\section*{Worked problem: optimum board spacing at fixed pressure drop}

\subsection*{Statement}

A stack of parallel circuit boards fills a fixed volume: length $L=250\,\mathrm{mm}$ along the flow, width $W=200\,\mathrm{mm}$, height $H=150\,\mathrm{mm}$ across the boards. The pressure drop along the stack is held at $\Delta P=5\,\mathrm{Pa}$. The boards are at $T_w$, the coolant enters at $T_0$, and $\Delta T=T_w-T_0=40\,\mathrm{K}$.

The air is represented by a model gas with assumed constant properties: density $\rho=1.2\,\mathrm{kg/m^3}$, viscosity $\mu=1.8 \times 10^{-5}\,\mathrm{Pa\,s}$, conductivity $k=0.026\,\mathrm{W/(m\,K)}$, specific heat $c_p=1000\,\mathrm{J/(kg\,K)}$. All numerical results belong to this model. Notation: $\nu=\mu/\rho$, $\alpha=k/(\rho c_p)$, $\mathrm{Pr}=\nu/\alpha$.

Premises:
\begin{itemize}
\item The boards are smooth, isothermal plates of zero thickness at uniform spacing $S\ll W$. There are $n=H/S$ channels, each with two heated faces; $n$ is treated as continuous until the end.
\item The flow is steady, incompressible, two-dimensional and laminar. The assumed laminar limits are a Reynolds number of 2000 on the hydraulic diameter $2S$ for a channel, and of $3.0 \times 10^{5}$ on the length $L$ for a single plate.
\item $\Delta P$ is balanced by wall friction alone. Entrance and exit losses, acceleration of the core flow, buoyancy, radiation and viscous heating are left out.
\item For a single plate in a stream of speed $U$, the local wall shear (Blasius) and heat transfer coefficient (Pohlhausen correlation, adopted for this gas) at distance $x$ from the leading edge are
\begin{equation}
\tau(x)=a\rho U^2\,\mathrm{Re}_x^{-1/2},\qquad
h(x)=a\,\frac{k}{x}\,\mathrm{Re}_x^{1/2}\,\mathrm{Pr}^{1/3},
\label{eq:local}
\end{equation}
with $\mathrm{Re}_x=Ux/\nu$ and the given constant $a=0.332$.
\end{itemize}

Tasks:
\begin{enumerate}
\item[(a)] Derive the total heat rate $q(S)$ for narrow and for wide channels.
\item[(b)] Estimate the optimum spacing by intersecting the two limits.
\item[(c)] Evaluate spacing, channel count and heat rate; check the laminar premise.
\item[(d)] Find the effect of doubling $\Delta P$.
\item[(e)] Find how the optimum shifts if the two limits are joined smoothly.
\end{enumerate}

\subsection*{Solution}

Define the reduced spacing, the Bejan number and a heat rate scale:
\begin{equation}
\delta=\frac{S}{L},\qquad
\mathrm{Be}=\frac{\Delta P\,L^2}{\mu\alpha},\qquad
q_0=\frac{kWH\,\Delta T}{L}.
\end{equation}

\paragraph{(a) Narrow channels: fully developed flow.}
With $y$ measured across the gap, the momentum balance is $\mu u''=-\Delta P/L$, with $u(0)=u(S)=0$. Profile and mean speed:
\begin{equation}
u(y)=\frac{\Delta P}{2\mu L}\,y(S-y),\qquad
U_f=\frac1S\int_0^S u\,dy=\frac{\Delta P\,S^2}{12\mu L}.
\label{eq:Uf}
\end{equation}
The mass flow through the stack is $\dot m=\rho U_fHW$. In this limit the gas leaves at $T_w$, so the energy balance gives $q_f=\dot m c_p\Delta T$. With $\rho c_p=k/\alpha$,
\begin{equation}
q_f=\rho c_pHW\,\Delta T\,\frac{\Delta P\,S^2}{12\mu L}
=q_0\,\frac{\mathrm{Be}\,\delta^2}{12}.
\label{eq:qf}
\end{equation}
The limit requires a transit time $L/U_f$ long compared with the diffusion time $S^2/\alpha$:
\begin{equation}
\frac{\alpha L}{U_fS^2}=\frac{12}{\mathrm{Be}\,\delta^4}\gg1.
\label{eq:narrow}
\end{equation}
For $\mathrm{Pr}$ of order one, the same condition makes the velocity profile fully developed.

\paragraph{Wide channels: separate boundary layers.}
Each face acts as a single plate in a core stream of speed $U_b$. Both quantities in \eqref{eq:local} vary as $x^{-1/2}$, so their means over $L$ are twice their values at $x=L$:
\begin{equation}
\bar\tau=2a\rho U_b^2\,\mathrm{Re}_L^{-1/2},\qquad
\bar h=2a\,\frac{k}{L}\,\mathrm{Re}_L^{1/2}\,\mathrm{Pr}^{1/3},
\label{eq:means}
\end{equation}
where $\mathrm{Re}_L=U_bL/\nu$. The force balance on one channel, $\Delta P\,SW=2\bar\tau LW$, fixes $U_b$. Insert $U_b=\nu\,\mathrm{Re}_L/L$ and use $\rho\nu^2=\mu\alpha\,\mathrm{Pr}$:
\begin{equation}
\Delta P\,S=\frac{4a\rho\nu^2}{L}\,\mathrm{Re}_L^{3/2}
\quad\Longrightarrow\quad
\mathrm{Re}_L=\left(\frac{\mathrm{Be}\,\delta}{4a\,\mathrm{Pr}}\right)^{2/3}.
\label{eq:Re}
\end{equation}
The core stays at $T_0$, and the heated area is $A=2nLW$. Hence
\begin{equation}
q_b=\bar hA\,\Delta T
=q_0\,\frac{4a}{\delta}\,\mathrm{Re}_L^{1/2}\,\mathrm{Pr}^{1/3}
=q_0\,(4a)^{2/3}\,\mathrm{Be}^{1/3}\,\delta^{-2/3}.
\label{eq:qb}
\end{equation}
The explicit Prandtl number cancels. The limit requires layers thin compared with the gap:
\begin{equation}
\frac{\alpha L}{U_bS^2}
=(4a)^{2/3}\,\mathrm{Pr}^{-1/3}\left(\mathrm{Be}\,\delta^4\right)^{-2/3}\ll1.
\end{equation}
At given $\mathrm{Pr}$, the single group $\mathrm{Be}\,\delta^4$ therefore selects the regime.

\paragraph{(b) Intersection.}
$q_f$ rises as $S^2$: wider gaps pass more gas. $q_b$ falls as $S^{-2/3}$: the area drops as $S^{-1}$ while $\bar h$ grows as $S^{1/3}$. Take each law on its own side of the crossing, $q=\min(q_f,q_b)$. This curve peaks where $q_f=q_b$:
\begin{equation}
\delta^{8/3}=12\,(4a)^{2/3}\,\mathrm{Be}^{-2/3}.
\end{equation}
The intersection estimate of the optimum spacing is thus
\begin{equation}
\boxed{S_{\mathrm{opt}}=C\,L\,\mathrm{Be}^{-1/4}},\qquad
C=12^{3/8}(4a)^{1/4}=2.73.
\label{eq:Sopt}
\end{equation}
Substitution in \eqref{eq:qf} gives the heat rate at the crossing:
\begin{equation}
q_*=K\,q_0\,\mathrm{Be}^{1/2},\qquad K=\frac{C^2}{12}=0.619.
\label{eq:qstar}
\end{equation}
By \eqref{eq:narrow}, the diffusion length over one transit is then $\sqrt{\alpha L/U_f}=(\sqrt{12}/C^2)\,S_{\mathrm{opt}}=0.47\,S_{\mathrm{opt}}$, about half the gap. The diffusion length is thus comparable with the gap, so the crossing lies between the two regimes and both laws are extrapolated there.

\paragraph{(c) Numbers.}
The gas has $\nu=1.50 \times 10^{-5}\,\mathrm{m^2/s}$, $\alpha=2.17 \times 10^{-5}\,\mathrm{m^2/s}$ and $\mathrm{Pr}=0.692$. Then
\begin{equation}
\mathrm{Be}=\frac{(5\,\mathrm{Pa})\,(0.250\,\mathrm{m})^2}
{(1.8 \times 10^{-5}\,\mathrm{Pa\,s})\,(2.17 \times 10^{-5}\,\mathrm{m^2/s})}
=8.01 \times 10^{8}.
\end{equation}
The units cancel, and $\mathrm{Be}^{1/4}=168.2$. From \eqref{eq:Sopt},
\begin{equation}
S_{\mathrm{opt}}=\frac{2.726\times 250\,\mathrm{mm}}{168.2}
=4.05\,\mathrm{mm}.
\end{equation}
This gives $H/S_{\mathrm{opt}}=37.03$; the nearest whole number is 37 channels. With $q_0=0.1248\,\mathrm{W}$, equation \eqref{eq:qstar} gives
\begin{equation}
q_*=0.619\times 0.1248\,\mathrm{W}\times 2.83 \times 10^{4}
=2.19\,\mathrm{kW}.
\end{equation}

Check through the dimensional form of each limit at $S_{\mathrm{opt}}$.
\begin{itemize}
\item Narrow channels, from \eqref{eq:Uf}: $U_f=1.52\,\mathrm{m/s}$ and $\dot m=0.0547\,\mathrm{kg/s}$, so $\dot mc_p\Delta T=2.19\,\mathrm{kW}$.
\item Wide channels, from \eqref{eq:Re} and \eqref{eq:means}: $U_b=3.51\,\mathrm{m/s}$ and $\bar h=14.8\,\mathrm{W/(m^2\,K)}$. With $A=3.70\,\mathrm{m^2}$, $\bar hA\,\Delta T=2.19\,\mathrm{kW}$.
\end{itemize}
The two speeds differ because they come from different friction laws; the intersection equates the heat rates. The Reynolds numbers are $2S_{\mathrm{opt}}U_f/\nu=820$ and $\mathrm{Re}_L=5.84 \times 10^{4}$. Both lie below the assumed laminar limits.

\paragraph{(d) Doubled pressure drop.}
Write out $\mathrm{Be}$ and $q_0$ in \eqref{eq:Sopt} and \eqref{eq:qstar}:
\begin{equation}
S_{\mathrm{opt}}=C\left(\frac{\mu\alpha L^2}{\Delta P}\right)^{1/4},\qquad
q_*=K\,WH\,\Delta T\left(\frac{k\rho c_p\,\Delta P}{\mu}\right)^{1/2}.
\end{equation}
The spacing is independent of $H$, $W$ and $\Delta T$. The heat rate $q_*$ is independent of $L$, provided the boards are respaced as $L^{1/2}$. Doubling $\Delta P$ multiplies $S_{\mathrm{opt}}$ by $2^{-1/4}$ and $q_*$ by $2^{1/2}$. At $10\,\mathrm{Pa}$,
\begin{equation}
S_{\mathrm{opt}}=3.41\,\mathrm{mm},\qquad
q_*=3.09\,\mathrm{kW}.
\end{equation}

\paragraph{(e) Smooth join.}
Put $s=S/S_{\mathrm{opt}}$, so that $q_f=q_*s^2$ and $q_b=q_*s^{-2/3}$. Assume the interpolation
\begin{equation}
q_p=\left(q_f^{-p}+q_b^{-p}\right)^{-1/p}
=q_*\left(s^{-2p}+s^{2p/3}\right)^{-1/p},\qquad p>0.
\end{equation}
It tends to $q_f$ for $s\to0$ and to $q_b$ for $s\to\infty$. The last bracket diverges at both ends and has one stationary point, at $s^{8p/3}=3$, which is therefore the maximum of $q_p$:
\begin{equation}
s_{\max}=3^{3/(8p)},\qquad
q_{p,\max}=q_*\left(\frac{3^{3/4}}{4}\right)^{1/p}.
\end{equation}
Neither factor contains $\mathrm{Be}$. The join changes the prefactors and preserves the laws $S\propto L\,\mathrm{Be}^{-1/4}$ and $q\propto q_0\,\mathrm{Be}^{1/2}$. Since $3^{3/4}<4$, the maximum lies below $q_*$ for every finite $p$; the intersection result returns as $p\to\infty$.

For an assumed $p=2$ at $5\,\mathrm{Pa}$, the maximum is $1.65\,\mathrm{kW}$ at $S=4.98\,\mathrm{mm}$. On the same curve, the spacing $S_{\mathrm{opt}}=4.05\,\mathrm{mm}$ gives $2^{-1/p}q_*=1.55\,\mathrm{kW}$, which is $94\,\%$ of that maximum.

The sharp peak where the two limits cross becomes, on the smooth join, a lower and rounded maximum at a wider spacing, and the heat rate falls off faster toward narrow gaps than toward wide ones. The figure shows $q_f$, $q_b$ and $q_p$ with $p=2$ against $S$ for the given stack at $\Delta P=5\,\mathrm{Pa}$ and $\Delta T=40\,\mathrm{K}$. On its logarithmic axes the two limits are straight lines of slopes $2$ and $-2/3$, which meet at $S_{\mathrm{opt}}=4.05\,\mathrm{mm}$ and $q_*=2.19\,\mathrm{kW}$.

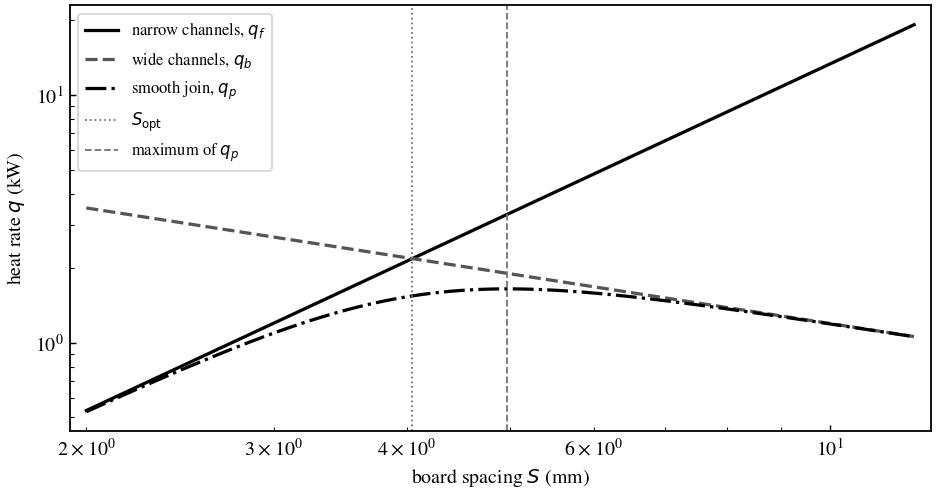

